# Cryotrapping of nitrogen in growing water ice: comments on one line

> **The line.** A nitrogen molecule that strikes a growing film of water ice at low coverage is permanently captured with probability
> $$P=\frac{s\,J_c\,\tau}{N_0+J_c\,\tau}.$$

### 1. Beside the symbols

Here $s$ is the probability that an incident nitrogen molecule enters the adsorbed state; with probability $1-s$ it returns to the gas at once. The time $\tau$ is the mean residence time of an adsorbed molecule that no water covers. $N_0$ is the number of water molecules per area in one monolayer. $J_c$ is the net water flux: molecules added to the film per area and time, minus those that leave it.

The product $J_c\tau$ is the amount of water per area that the film gains during one residence time. Its ratio to a monolayer,
$$x=\frac{J_c\tau}{N_0},$$
is the number of layers grown in that time, and the line becomes $P=s\,x/(1+x)$.

### 2. Beside "buried": what covers a molecule?

A flux per area has to become a rate for one molecule. Divide the surface into $N_0$ columns per area, each one water molecule wide. Water condenses at a gross flux $J_+$, with independent arrivals that choose all columns with equal probability. A given column then receives water at random times with the constant rate
$$a=\frac{J_+}{N_0}.$$

Water may also leave. Let the top water molecule of a column depart with a constant rate $b$. A nitrogen molecule on top of its column blocks this departure. If $n_0$ is the number of exposed nitrogen molecules per area, the water loss is $J_-=b(N_0-n_0)$. At lowest order in $n_0/N_0$ this is $J_-=bN_0$, and hence
$$a-b=\frac{J_+-J_-}{N_0}=\frac{J_c}{N_0}.$$

The state of an adsorbed nitrogen molecule is the number $k$ of water molecules above it in its column. The moves are:

- from $k=0$: to $k=1$ at rate $a$, or into the gas at rate $1/\tau$;
- from $k\ge1$: to $k+1$ at rate $a$, or to $k-1$ at rate $b$.

Buried nitrogen does not diffuse through the ice in this model. It gets out when the water above it has gone.

### 3. Beside "permanently": covered is not yet captured

The first move from $k=0$ is a covering with probability $a/(a+1/\tau)$. This contains the gross flux, because every water molecule that arrives on the column covers the exposed nitrogen molecule. A covering may later be undone. The line contains the net flux. The step from one to the other is the gap that both derivations below have to close. They take $J_c>0$, that is $a>b$.

## First derivation: a clock that runs during exposure

This route follows one molecule and adds up the time it spends uncovered.

### 4. The chance of being uncovered again

Let $q$ be the probability that a molecule at $k=1$ ever returns to $k=0$. Its next move is to $k=0$ with probability $b/(a+b)$ and to $k=2$ with probability $a/(a+b)$. From $k=2$ it must first come back to $k=1$ and then to $k=0$. Each of these descents by one level has the same probability $q$, since the rates do not depend on depth. Therefore
$$q=\frac{b+a q^2}{a+b},\qquad\text{or}\qquad (q-1)(aq-b)=0 .$$

The roots are $q=1$ and $q=b/a$. To choose between them, let a walker step on all integers, up at rate $a$ and down at rate $b$. Its mean displacement per step is positive, so by the strong law of large numbers it tends to $+\infty$, and it has a lowest level. If $q$ were 1, it would descend from each level to the next with certainty and would have no lowest level. Hence
$$q=\frac{b}{a},\qquad 1-q=\frac{a-b}{a}.$$

A covering is final with probability $1-q$.

### 5. The total exposed time

Switch desorption off for a moment. The molecule is then exposed, covered, perhaps uncovered and exposed again, until a covering is final. Let $M$ be the number of coverings up to and including the final one. Each is final with the same probability, so
$$\Pr(M=m)=(1-q)\,q^{m-1},\qquad m=1,2,\dots$$

Each exposed interval ends at rate $a$ and is exponentially distributed. The sum of $m$ independent intervals of this kind has the Erlang density $a^m t^{m-1}e^{-at}/(m-1)!$. How long an interval lasts has no influence on whether the covering that ends it is final. The total exposed time $T$ therefore has the density
$$f(t)=\sum_{m=1}^{\infty}(1-q)q^{m-1}\frac{a^m t^{m-1}}{(m-1)!}e^{-at}
=(1-q)\,a\,e^{-at}\,e^{qat}.$$

With $qa=b$ and $(1-q)a=a-b$ this becomes
$$f(t)=(a-b)\,e^{-(a-b)t}=\frac{J_c}{N_0}\,e^{-J_ct/N_0}.$$

The gross rates have merged into their difference. On a clock that runs during exposure and stops during cover, permanent burial comes at the constant rate $J_c/N_0$.

### 6. Desorption switched on again

Desorption acts at the rate $1/\tau$ while the molecule is exposed and not at all while it is covered. A molecule that needs the exposed time $T=t$ to be buried for good survives it with probability $e^{-t/\tau}$. The average over $T$ is the capture probability of an adsorbed molecule:
$$p=\int_0^\infty \frac{J_c}{N_0}\,e^{-J_ct/N_0}\,e^{-t/\tau}\,dt
=\frac{J_c/N_0}{J_c/N_0+1/\tau}=\frac{J_c\tau}{N_0+J_c\tau}.$$

An incident molecule must first be adsorbed, which has probability $s$. Hence $P=sp$, which is the line.

## Second derivation: a balance of layers

This route follows no single molecule. It counts nitrogen at each depth below a surface that moves up with the film.

### 7. The balances

Let $n_k$ be the number of nitrogen molecules per area that have $k$ water molecules above them, and let $J_g$ be the incident nitrogen flux. In a steady state the gains and losses at each depth cancel:
$$0=sJ_g-\frac{n_0}{\tau}-a n_0+b n_1,$$
$$0=a n_{k-1}-(a+b)n_k+b n_{k+1},\qquad k\ge1.$$

Define the net passage from depth $k$ to depth $k+1$ as $\Phi_k=a n_k-b n_{k+1}$. The second balance says $\Phi_{k-1}=\Phi_k$. The passage has one value $\Phi$ at all depths, and this is the rate per area at which the store of buried nitrogen grows. The first balance becomes
$$sJ_g=\frac{n_0}{\tau}+\Phi .$$

What sticks either desorbs or stays. The missing piece is the relation between $\Phi$ and $n_0$.

### 8. Why the passage is $(a-b)n_0$

Write $n_k=\Phi/(a-b)+\delta_k$. Inserted into $\Phi=an_k-bn_{k+1}$, this leaves
$$a\,\delta_k=b\,\delta_{k+1}.$$

For $b=0$ it follows at once that $\delta_k=0$. For $b>0$ each deviation is $a/b>1$ times the one above it, so a non-zero $\delta_0$ would grow without bound in magnitude with depth. The nitrogen content is low at all depths, hence bounded, and therefore $\delta_k=0$. This gives a uniform profile,
$$n_k=n_0=\frac{\Phi}{a-b},\qquad \Phi=\frac{J_c}{N_0}\,n_0 .$$

### 9. The efficiency

With this passage the surface balance reads
$$sJ_g=n_0\left(\frac1\tau+\frac{J_c}{N_0}\right),\qquad
n_0=\frac{sJ_g\tau}{1+J_c\tau/N_0}.$$

The captured fraction of the incident flux is
$$\frac{\Phi}{J_g}=\frac{J_c}{N_0}\,\frac{n_0}{J_g}=\frac{sJ_c\tau}{N_0+J_c\tau}=P .$$

The balance also gives the composition of the film. There are $n_0$ nitrogen molecules for every $N_0$ water molecules at each depth, so the ratio of nitrogen to water in the ice is
$$\frac{n_0}{N_0}=\frac{\Phi}{J_c}=\frac{PJ_g}{J_c}.$$

### 10. Where the two routes meet

In the first route an adsorbed molecule is still exposed, on its own clock, with probability $e^{-t/\tau}e^{-J_ct/N_0}$. Its mean exposed time is the integral of this product,
$$\int_0^\infty e^{-t/\tau}e^{-J_ct/N_0}\,dt=\frac{\tau}{1+J_c\tau/N_0}.$$

Multiplied by the adsorption rate $sJ_g$, it gives the density $n_0$ that the second route found from its balances.

## What each route assumes

### 11. Shared premises

Both routes use the moves of comment 2. Their common premises are:

- $s$, $\tau$, $a$ and $b$ are constant, and the film grows, $a>b$;
- an exposed molecule desorbs, and is covered, at a rate that does not depend on how long it has been there;
- coverage is low, so nitrogen molecules do not influence each other or the water fluxes;
- buried nitrogen does not diffuse.

### 12. Premises of the first route

The clock argument needs independent random events: water arrivals and departures that ignore the past, and a desorption that is independent of them. It needs the film to keep growing long enough for a covering to become final. It does not need a steady nitrogen flux. The result holds for each incident molecule, also when $J_g$ varies in time, as long as coverage stays low.

### 13. Premises of the second route

The balance needs a steady nitrogen flux and a profile that has become stationary in the layers considered. It needs a bounded nitrogen content at depth, which selects the uniform profile. It uses mean rates proportional to the densities $n_k$ and never asks for the distribution of exposed times or for the return probability $q$. Its result is a ratio of fluxes, which equals the probability per incident molecule because all incident molecules are equivalent.

### 14. If the film does not grow

For $a\le b$ the root $b/a$ is at least 1, and the probability $q$ can have no other value than 1. Each covering is then undone. Each new exposure ends in desorption with the fixed positive probability $(1/\tau)/(a+1/\tau)$, so the molecule leaves in the end with certainty. Permanent capture has probability zero, which is also the limit of the line for $J_c\to0$.

## Comments on use

### 15. One set of numbers

Take a model film with assumed values: $N_0=$ 10¹⁵ $\mathrm{cm^{-2}}$, $J_+=$ 6 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, $J_-=$ 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, $\tau=$ 3 s and $s=$ 0.8. The loss $J_-$ stands for all processes that remove water from the film. The results belong to this model.

| Quantity | Value |
|---|---|
| net flux $J_c$ in $\mathrm{cm^{-2}\,s^{-1}}$ | 5.00 × 10¹⁴ |
| layers per residence time, $x$ | 1.50 |
| adsorbed molecule covered at least once | 0.643 |
| adsorbed molecule captured, $p$ | 0.600 |
| incident molecule captured, $P$ | 0.480 |

The third row exceeds the fourth, since some covered molecules come back to the surface and desorb.

For an incident nitrogen flux of 10¹² $\mathrm{cm^{-2}\,s^{-1}}$ the exposed coverage $n_0/N_0$ is 9.60 × 10⁻⁴. It is below 1/100, in keeping with the premise of low coverage. The same number is the ratio of nitrogen to water in the ice.

### 16. Beside the fraction: two limits and a midpoint

For $x\to0$ the line tends to $P=sx=sJ_c\tau/N_0$. Capture is then proportional to the water flux and to the residence time. For $x\to\infty$ it tends to $P=s$: burial wins against desorption, and the initial sticking sets the ceiling. At $x=1$, one layer per residence time, $P=s/2$.

The slope $dP/dx=s/(1+x)^2$ falls as $x$ grows. Each further increase of the water flux by the same amount buys less capture.

### 17. Beside "competition": random burial or a timetable?

One might expect burial to take the fixed time $N_0/J_c$ in which a layer grows. Let no water leave the film, and let each molecule be covered exactly this long after its arrival. It survives with probability
$$p_{\text{fixed}}=e^{-1/x}.$$

Now let a straight growth front sweep over each point once per period $N_0/J_c$ and bury what it meets. Nitrogen arrives at uniformly distributed times between two sweeps, so the waiting time is uniform between 0 and $N_0/J_c$:
$$p_{\text{front}}=\frac{J_c}{N_0}\int_0^{N_0/J_c}e^{-t/\tau}\,dt=x\left(1-e^{-1/x}\right).$$

With $y=1/x$, random burial has $p=1/(1+y)$. The inequality $e^{y}>1+y$ for $y>0$ gives $e^{-y}<1/(1+y)$, hence $p_{\text{fixed}}<p$. It also gives $1-e^{-y}>y/(1+y)$, and division by $y$ yields $p_{\text{front}}>p$. At the value of $x$ in comment 15 the three probabilities are 0.513 for the fixed time, 0.600 for random burial and 0.730 for the front.

The capture probability of an adsorbed molecule is plotted against the number $x$ of layers grown per residence time for the three kinds of burial, with the vertical line at $x=$ 1.50. For slow growth the front and random burial nearly coincide, while the fixed time captures almost nothing. For fast growth all three curves approach 1, and the timing of burial hardly matters.

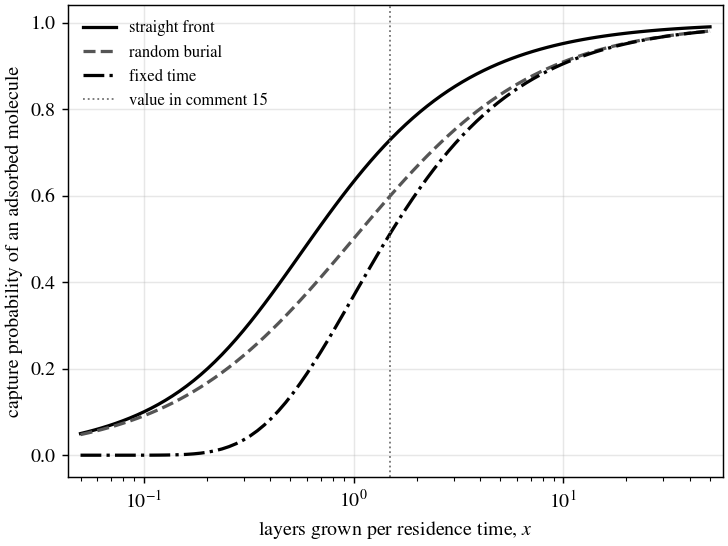

The simple fraction thus belongs to random burial. The mean growth rate alone does not determine the efficiency; the distribution of exposed times enters as well.

### 18. Beside $s$ and $\tau$: how to tell them apart

A single value of $P$ cannot separate sticking from residence. The reciprocal of the line can:
$$\frac1P=\frac1s+\frac{N_0}{s\tau}\,\frac1{J_c}.$$

Plotted against $1/J_c$, this is a straight line with intercept $1/s$. Suppose that $P_1$ is read at a net flux $J_c$ and $P_2$ at $2J_c$, with $s$ and $\tau$ unchanged. Twice the second equation minus the first removes the slope term:
$$\frac1s=\frac2{P_2}-\frac1{P_1},\qquad s=\frac{P_1P_2}{2P_1-P_2}.$$

The first reading then gives $x=P_1/(s-P_1)$ and $\tau=xN_0/J_c$.

For made-up readings $P_1=$ 0.30 and $P_2=$ 0.42, the sticking probability is 0.700. With $N_0$ and $J_c$ from comment 15 as the monolayer density and the lower flux, the residence time is 1.50 s.

### 19. From a probability to a pumping speed

Let the nitrogen that falls on the film come from a Maxwellian gas of number density $n$, temperature $T_g$ and molecular mass $m$. The incident flux is
$$J_g=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT_g}{\pi m}} .$$

The film removes $PJ_g$ molecules per area and time. Division by $n$ gives the pumping speed per area,
$$\frac{S}{A}=\frac{P\bar v}{4}=\frac{\bar v}{4}\,\frac{sJ_c\tau}{N_0+J_c\tau}.$$

With $T_g=$ 300 K, $m=$ 28 amu and the model value of $P$ from comment 15, this is 57.2 $\mathrm{m^3\,s^{-1}}$ per square metre of film. The speed does not depend on $n$, because at low coverage $P$ does not depend on the nitrogen flux.